# Flooding limit of a thermosyphon from the Wallis relation

A thermosyphon is a closed upright tube in which vapour rises from a heated lower end and condensate falls back under gravity. Both streams share one cross-section. The Wallis relation bounds their combined flow, and with the balances of mass and energy this bound becomes a largest heat rate,

$$
Q_{\max}=\frac{C^2\,h_{fg}\,A\,\sqrt{g D\rho_v(\rho_l-\rho_v)}}{\left[1+m\,(\rho_v/\rho_l)^{1/4}\right]^2}.
$$

The derivation below starts from stated premises. It is followed by the dependence of the limit on bore, coefficients and densities, and by one numerical illustration.

## Premises and conventions

The tube is vertical, with a uniform circular bore of diameter $D$ and cross-section $A=\pi D^2/4$. The coordinate $z$ points upward from the closed bottom at $z=0$ to the closed top at $z=L$. The subscripts $v$ and $l$ denote vapour and liquid.

1. **Steady state.** No mass or energy accumulates anywhere in the tube.
2. **Saturation.** Vapour and liquid are saturated at one common temperature. Their densities $\rho_v<\rho_l$ and specific enthalpies $h_v$ and $h_l$ are therefore uniform, and the latent heat is $h_{fg}=h_v-h_l>0$.
3. **Energy transport.** Energy crosses a horizontal cut through the fluid as enthalpy and gravitational potential energy of the two streams. Kinetic energy, viscous work at the cut and axial conduction are left out.
4. **Heating pattern.** Heat enters the fluid in the evaporator at the lower end and leaves it in the condenser at the upper end. Between them lies an adiabatic section, which is above any liquid pool.
5. **Wallis relation.** At a cut above the pool, steady counterflow is possible as long as
$$
\sqrt{j_v^*}+m\sqrt{j_l^*}\le C, \tag{1}
$$
and equality marks flooding. The coefficients $C>0$ and $m\ge 0$ are constants of the tube and its end geometry.

The starred quantities are dimensionless superficial velocities. The superficial velocity $j_k$ of phase $k$ is its volume flow rate divided by the whole cross-section $A$, not by the part that the phase occupies. Both are counted as positive magnitudes, $j_v$ upward and $j_l$ downward. With the gravitational acceleration $g$,

$$
j_k^*=j_k\sqrt{\frac{\rho_k}{gD(\rho_l-\rho_v)}},\qquad k=v,l. \tag{2}
$$

The square of this definition is $\rho_k j_k^2/[gD(\rho_l-\rho_v)]$. The numerator is a momentum flux, and the denominator is the difference in weight per unit area between columns of liquid and vapour of height $D$. Both have the dimension of pressure, so $j_k^*$ is a pure number.

## Step 1: equal mass rates

Consider the fluid below a horizontal cut at height $z$. Vapour leaves this region through the cut at the mass rate $\Gamma_v=\rho_v j_v A$, and liquid enters it at the mass rate $\Gamma_l=\rho_l j_l A$. The bottom and the side wall let no mass through. In steady state the mass in the region is constant, so the two rates are equal:

$$
\rho_v j_v A=\rho_l j_l A\equiv\Gamma(z). \tag{3}
$$

The mass rates are equal, whereas the volume rates are not. Equation (3) gives $j_l/j_v=\rho_v/\rho_l<1$.

## Step 2: from mass rate to heat rate

Let $Q(z)$ be the net heat rate that enters the fluid through the wall below the cut. The steady energy balance of the same region is

$$
Q(z)+\Gamma\,(h_l+gz)-\Gamma\,(h_v+gz)=0.
$$

The potential energy terms cancel, because both streams cross at the same height and at the same mass rate. What remains is

$$
Q(z)=\Gamma(z)\,h_{fg}. \tag{4}
$$

The counterflow varies along the tube. Let $q'(z)$ be the heat rate into the fluid per unit length, so that

$$
Q(z)=\int_0^z q'(\zeta)\,d\zeta .
$$

In the evaporator $q'\ge 0$, so $Q(z)$ does not decrease with height. In the adiabatic section $q'=0$, so $Q(z)$ keeps a constant value $Q$, which is the total heat rate supplied by the evaporator. In the condenser $q'\le 0$, so $Q(z)$ does not increase, and it returns to zero at $z=L$ because the tube as a whole stores no energy.

The largest value of $Q(z)$ is therefore $Q$, and it is attained throughout the adiabatic section. By equation (4) the mass rate is largest there too. Both terms on the left of relation (1) grow with the mass rate or, for $m=0$, the first one does. If relation (1) holds in the adiabatic section, it thus holds at every other cut above the pool. It suffices to apply it with $\Gamma=Q/h_{fg}$.

## Step 3: the starred velocities as functions of the heat rate

Define the mass flux of either stream, referred to the whole cross-section, as

$$
G=\frac{\Gamma}{A}=\frac{Q}{h_{fg}A}. \tag{5}
$$

Equation (3) then reads $j_v=G/\rho_v$ and $j_l=G/\rho_l$. Insertion into definition (2) gives, for each phase,

$$
j_k^*=\frac{G}{\rho_k}\sqrt{\frac{\rho_k}{gD(\rho_l-\rho_v)}}
=\frac{G}{\sqrt{gD\rho_k(\rho_l-\rho_v)}}. \tag{6}
$$

One factor $\sqrt{\rho_k}$ has cancelled against $\rho_k$ in the denominator. The ratio of the two starred velocities no longer contains $G$:

$$
\frac{j_l^*}{j_v^*}=\sqrt{\frac{\rho_v}{\rho_l}},\qquad
\sqrt{\frac{j_l^*}{j_v^*}}=\left(\frac{\rho_v}{\rho_l}\right)^{1/4}\equiv s. \tag{7}
$$

The fourth root thus has two origins. One square root comes from the density weighting in definition (2) together with equal mass rates, and the other comes from the square roots in the Wallis relation.

## Step 4: the flooding point

Write $X=\sqrt{j_v^*}$ and $Y=\sqrt{j_l^*}$. In the plane of $X$ and $Y$, equation (7) is the operating line $Y=sX$, which starts at the origin and is followed outward as the heat rate rises. The flooding boundary is the line $X+mY=C$. At their intersection

$$
X+msX=C\quad\Longrightarrow\quad X_f=\frac{C}{1+ms},\qquad Y_f=\frac{sC}{1+ms}. \tag{8}
$$

The intersection is unique because $1+ms>0$. On the operating line the left side of relation (1) is $(1+ms)X$, and $X$ is proportional to $\sqrt{Q}$ by equations (5) and (6). The left side therefore increases strictly with $Q$. Every heat rate below the intersection satisfies relation (1), and every heat rate above it violates relation (1). The intersection is thus an upper limit of the heat rate.

## Step 5: the largest heat rate

Equation (6) for the vapour, solved for the mass flux, is

$$
G=j_v^*\sqrt{gD\rho_v(\rho_l-\rho_v)} .
$$

At flooding $j_v^*=X_f^2=C^2/(1+ms)^2$, so

$$
G_{\max}=\frac{C^2\sqrt{gD\rho_v(\rho_l-\rho_v)}}{(1+ms)^2}. \tag{9}
$$

Multiplication by $h_{fg}A$ according to equation (5), with $s$ written out, gives

$$
\boxed{\,Q_{\max}=\frac{C^2\,h_{fg}\,A\,\sqrt{gD\rho_v(\rho_l-\rho_v)}}{\left[1+m(\rho_v/\rho_l)^{1/4}\right]^2}\,} \tag{10}
$$

The dimensions agree. The product $gD\rho_v(\rho_l-\rho_v)$ is a squared velocity times a squared density, so its root is a mass flux. Mass flux times area times specific enthalpy is a heat rate.

An equivalent form treats the phases alike. Division of the numerator and denominator of equation (10) by $\sqrt{\rho_v}$ gives

$$
Q_{\max}=\frac{C^2h_{fg}A\sqrt{gD(\rho_l-\rho_v)}}{\left(\rho_v^{-1/4}+m\rho_l^{-1/4}\right)^2}. \tag{11}
$$

Each phase contributes the inverse fourth root of its density to the denominator, and the liquid contribution carries the weight $m$.

## Dependence on the bore

With $A=\pi D^2/4$, equation (10) becomes

$$
Q_{\max}=\frac{\pi}{4}\,\frac{C^2h_{fg}\sqrt{g\rho_v(\rho_l-\rho_v)}}{(1+ms)^2}\,D^{5/2}. \tag{12}
$$

Two powers of $D$ come from the area and half a power from the velocity scale $\sqrt{gD}$. At fixed $C$ and $m$, the smallest bore that carries a required heat rate $Q_r$ follows by inversion:

$$
D_{\min}=\left[\frac{4Q_r(1+ms)^2}{\pi C^2h_{fg}\sqrt{g\rho_v(\rho_l-\rho_v)}}\right]^{2/5}. \tag{13}
$$

Now replace one tube by $N$ equal tubes with the same total cross-section, the same fluid state and the same coefficients. Each has the bore $D/\sqrt N$, and equation (12) gives the total limit

$$
N\,Q_{\max}\!\left(\frac{D}{\sqrt N}\right)=N\,N^{-5/4}\,Q_{\max}(D)=N^{-1/4}\,Q_{\max}(D). \tag{14}
$$

Within these premises, subdivision at constant total area lowers the flooding limit.

## Dependence on the coefficients and densities

The logarithm of equation (10) separates the factors:

$$
\ln Q_{\max}=2\ln C+\ln(h_{fg}A)+\tfrac12\ln(gD)+\tfrac12\ln\rho_v+\tfrac12\ln(\rho_l-\rho_v)-2\ln(1+ms).
$$

The coefficients enter as

$$
\frac{\partial\ln Q_{\max}}{\partial\ln C}=2,\qquad
\frac{\partial\ln Q_{\max}}{\partial m}=-\frac{2s}{1+ms}. \tag{15}
$$

A small relative change in $C$ is therefore doubled in the limit, and a larger weight $m$ of the liquid flow lowers it.

For the densities, let $r=\rho_v/\rho_l$, so that $s=r^{1/4}$. At fixed $\rho_l$, $\partial s/\partial\ln\rho_v=s/4$, and at fixed $\rho_v$, $\partial s/\partial\ln\rho_l=-s/4$. With $h_{fg}$ and the coefficients held fixed, the vapour density gives

$$
a_v\equiv\frac{\partial\ln Q_{\max}}{\partial\ln\rho_v}
=\frac12-\frac{r}{2(1-r)}-\frac{ms}{2(1+ms)}
=\frac12\left[\frac{1}{1+ms}-\frac{r}{1-r}\right], \tag{16}
$$

and the liquid density gives

$$
a_l\equiv\frac{\partial\ln Q_{\max}}{\partial\ln\rho_l}
=\frac12\left[\frac{1}{1-r}+\frac{ms}{1+ms}\right]. \tag{17}
$$

Their sum is $a_v+a_l=1$. This agrees with equation (10), in which multiplication of both densities by one factor multiplies $Q_{\max}$ by that factor.

The exponent $a_l$ is positive, while $a_v$ can change sign. Multiplication of the bracket in equation (16) by the positive quantity $(1+ms)(1-r)$ gives

$$
(1-r)-r(1+ms)=1-2r-m\,r^{5/4}.
$$

The function $2r+mr^{5/4}$ increases strictly from 0 at $r=0$ to $2+m$ at $r=1$. It therefore equals 1 at one density ratio $r_0$, defined by

$$
2r_0+m\,r_0^{5/4}=1. \tag{18}
$$

For $r<r_0$ a denser vapour raises the limit, and for $r>r_0$ it lowers the limit. At fixed liquid density and latent heat, $r_0$ is thus the density ratio with the largest flooding limit. Below $r_0$ the gain from slower vapour at a given mass rate prevails. Above $r_0$ the loss of the driving density difference and the growing relative weight of the liquid term prevail.

When the temperature $T$ changes along the saturation line at fixed $D$, $g$, $C$ and $m$, the chain rule combines these effects:

$$
\frac{d\ln Q_{\max}}{dT}=\frac{d\ln h_{fg}}{dT}+a_v\frac{d\ln\rho_v}{dT}+a_l\frac{d\ln\rho_l}{dT}. \tag{19}
$$

The operating temperature enters equation (10) through the fluid properties and through any temperature dependence of the coefficients.

## Numerical illustration

Consider a model ammonia thermosyphon with a bore of 10 mm at 300 K, in a gravitational acceleration of 9.81 m/s². The saturated fluid at this temperature is represented by assumed round values: a liquid density of 600 kg/m³, a vapour density of 8 kg/m³ and a latent heat of 1.2 × 10⁶ J/kg. The Wallis coefficients are likewise assumed, with $C$ = 0.7 and $m$ = 1. The results below belong to this model.

The geometry and the density ratio give:

- cross-section $A$ = 78.5 mm²;
- density ratio $r$ = 0.0133 and its fourth root $s$ = 0.340;
- denominator $(1+ms)^2$ = 1.80;
- mass flux scale $\sqrt{gD\rho_v(\rho_l-\rho_v)}$ = 21.6 kg/(m² s).

Equation (9) then yields the mass flux at flooding, $G_{\max}$ = 5.88 kg/(m² s). Multiplied by the cross-section, this is a circulation of 0.462 g/s in each direction. Multiplied further by the latent heat, it gives the flooding limit

**$Q_{\max}$ = 555 W.**

Substitution back into the Wallis relation checks the result. The superficial velocities at the limit are $j_v$ = 0.735 m/s and $j_l$ = 9.81 mm/s. Definition (2) turns them into $j_v^*$ = 0.273 and $j_l^*$ = 0.0315. Their square roots are 0.522 and 0.178, and the sum weighted with $m$ is 0.700, which equals the assumed $C$.

For the assumed $m$, equation (18) gives $r_0$ = 0.360. The density ratio of the model lies below this value, so a denser vapour would raise the limit at fixed liquid density and latent heat. The exponent from equation (16) is $a_v$ = 0.366: a vapour density higher by one percent raises $Q_{\max}$ by about 0.37 percent.

The density ratio $r$ is varied in the plot of $Q_{\max}$ from equation (10), with the liquid density fixed at 600 kg/m³, the latent heat at 1.2 × 10⁶ J/kg, the bore at 10 mm, the gravitational acceleration at 9.81 m/s², and the coefficients at $C$ = 0.7 and $m$ = 1. The limit rises from the model's density ratio to a maximum at $r_0$ = 0.360 and falls beyond it.

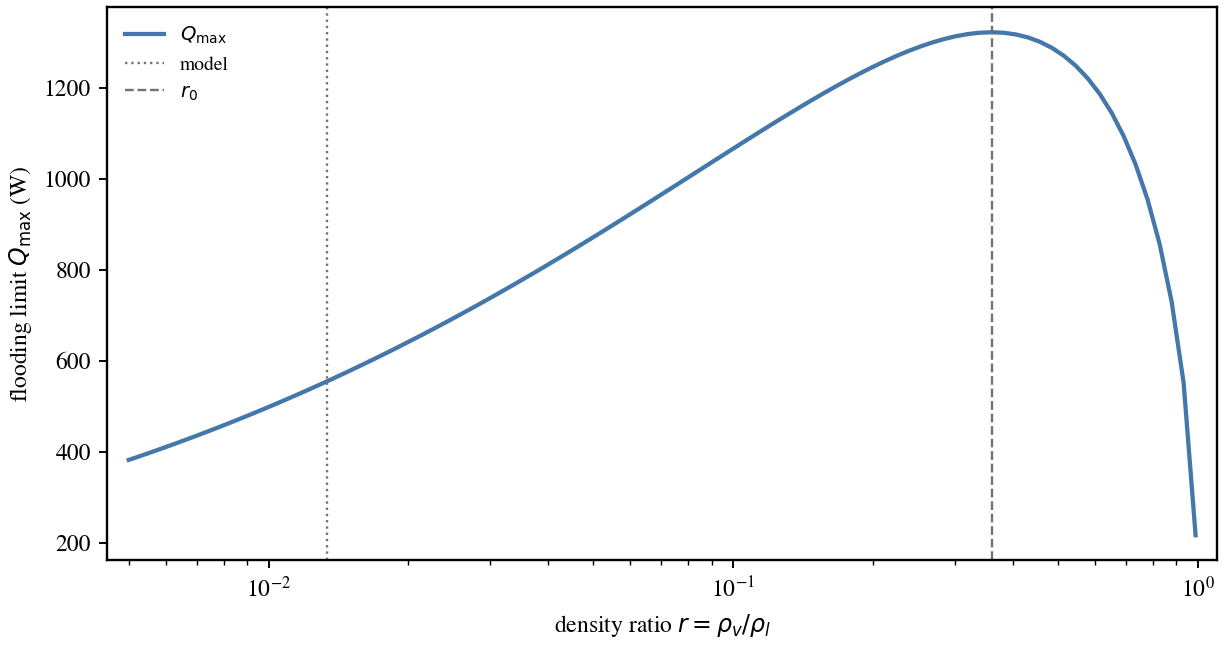

